The Thomas–Reiche–Kuhn sum rule gives a total oscillator strength of 1 for one electron, provided that $\phi = x\psi_0$, the initial state multiplied by position, obeys the boundary conditions of the Hamiltonian. A free electron on a ring of circumference 1 bohr breaks this condition. Its ground state $\psi_0$ is constant, and its other states are the waves $e^{ik_nx}$ with $k_n = 2\pi n$ and $n = \pm1, \pm2, \dots$ (atomic units). The figure assembles $\phi$ from these waves and the constant $n=0$ term, with the point where the ring closes placed at the centre.

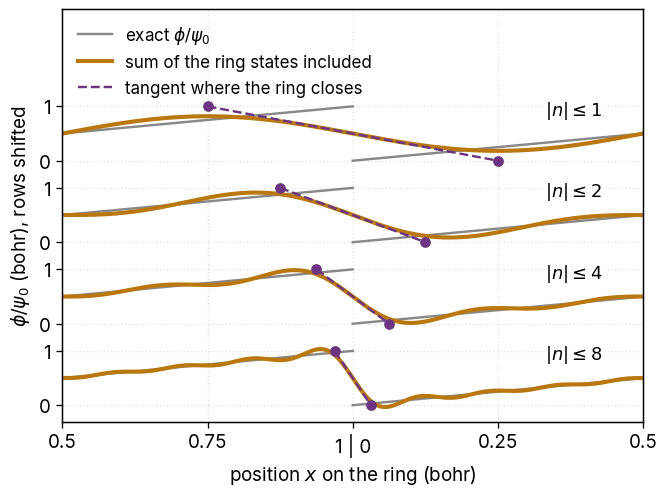

**The jump.** The grey line rises steadily around the ring, then drops at the centre. Position has no single value there, whereas every ring state is continuous.

**The first pair.** In the top row, the states $n=\pm1$ bridge the drop with a gentle descent. The purple dots mark a fall of 1 bohr over a distance of 0.5 bohr, a slope of $-2$.

**Further pairs.** From the first row to the second, the distance between the dots halves and the slope doubles. A state's amplitude in $\phi$ falls as $1/|k_n|$, but differentiation multiplies it by $k_n$. Each state therefore adds the same amount, $-1$, to the slope at the closure.

**The strength.** The same cancellation fixes the oscillator strength. The excitation energy is $k_n^2/2$ and the squared matrix element of $x$ is $1/k_n^2$, so
$$f_n = 2\cdot\frac{k_n^2}{2}\cdot\frac{1}{k_n^2} = 1.$$
The steepness of each tangent is thus the total strength of the states included. For the bottom row, it is the reciprocal of the horizontal distance between the dots, in bohr.

**The limit.** A perfect jump needs infinitely many states, and the total strength diverges. The cause is kinetic energy: a fall of 1 bohr within a width $w$ contributes about $w\,(1/w)^2 = 1/w$ to $\int(\phi'/\psi_0)^2\,dx$, which equals the strength sum here. Between hard walls $x\psi_0$ vanishes at both ends, there is no jump to build, and the total is 1.